For a metal contact on n-type silicon with an interfacial layer of 1 to 2 nm, the donor density $N$ that guarantees the largest built-in potential $V_{bi}$ is set by the thicker limit. The 2 nm curve lies below the 1 nm curve at every $N$ (Fig. 1a), so the dotted line under its maximum marks the design value. If the layer proves to be 1 nm thick, this choice costs only about 0.01 V relative to that layer's own maximum.

The arrows in Fig. 1b give a criterion for other thicknesses. At constant $V_{bi}$, depletion charge, and with it the layer drop $\Delta$, scales as $\sqrt N$. A small increase $d\ln N$ therefore costs $(\Delta/2)\,d\ln N$ across the layer, while the bulk Fermi level contributes $(kT/e)\,d\ln N$. The two balance at $\Delta=2kT/e$, whatever the thickness; doping beyond this point lowers $V_{bi}$.

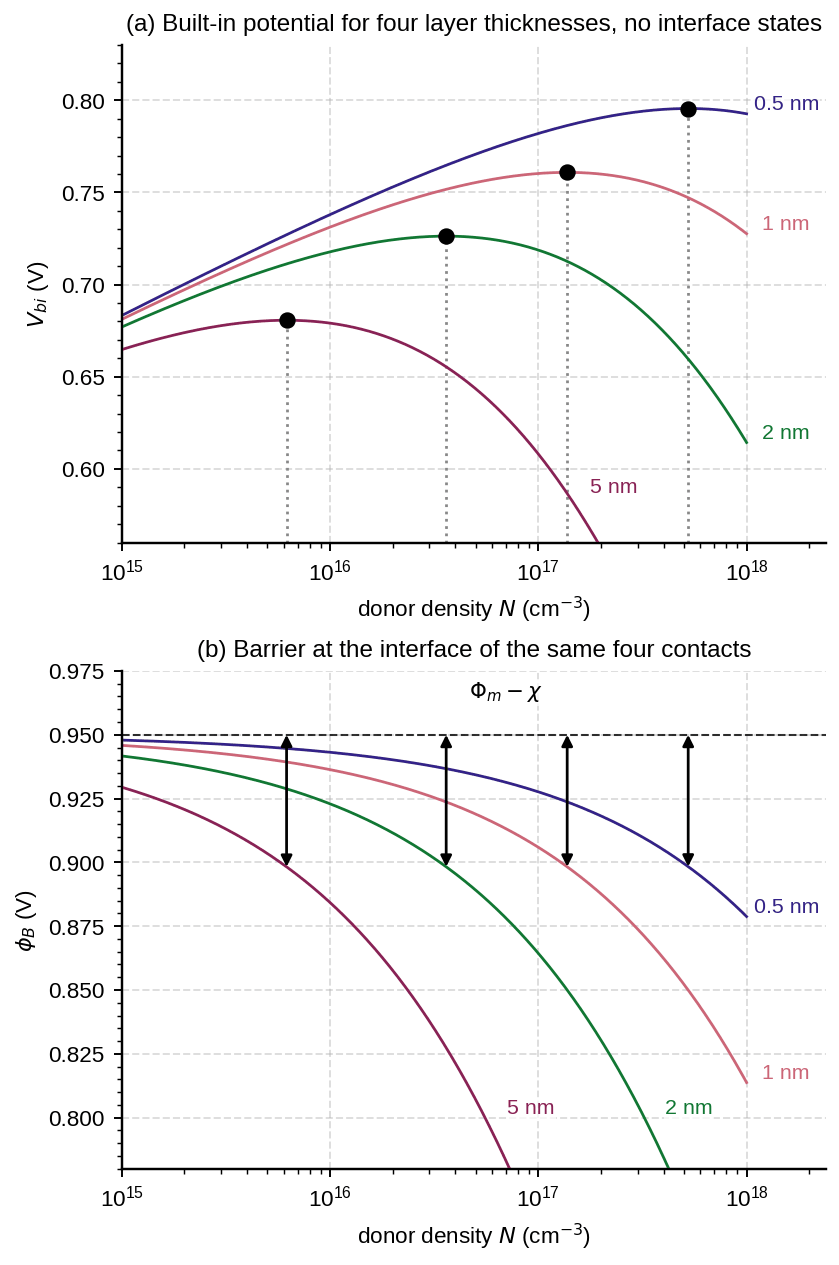

**Figure 1.** Calculated (a) built-in potential and (b) interface barrier $\phi_B$ at 300 K for four layer thicknesses (relative permittivity 4.0). Dots: maxima of $V_{bi}$; arrows: $\Delta=\Phi_m-\chi-\phi_B$ at the same densities, with $\Phi_m$ the metal work function and $\chi$ the electron affinity. The electrostatic model assumes fully ionized, nondegenerate donors and neglects holes and interface states; such states would shift the maxima to higher $N$.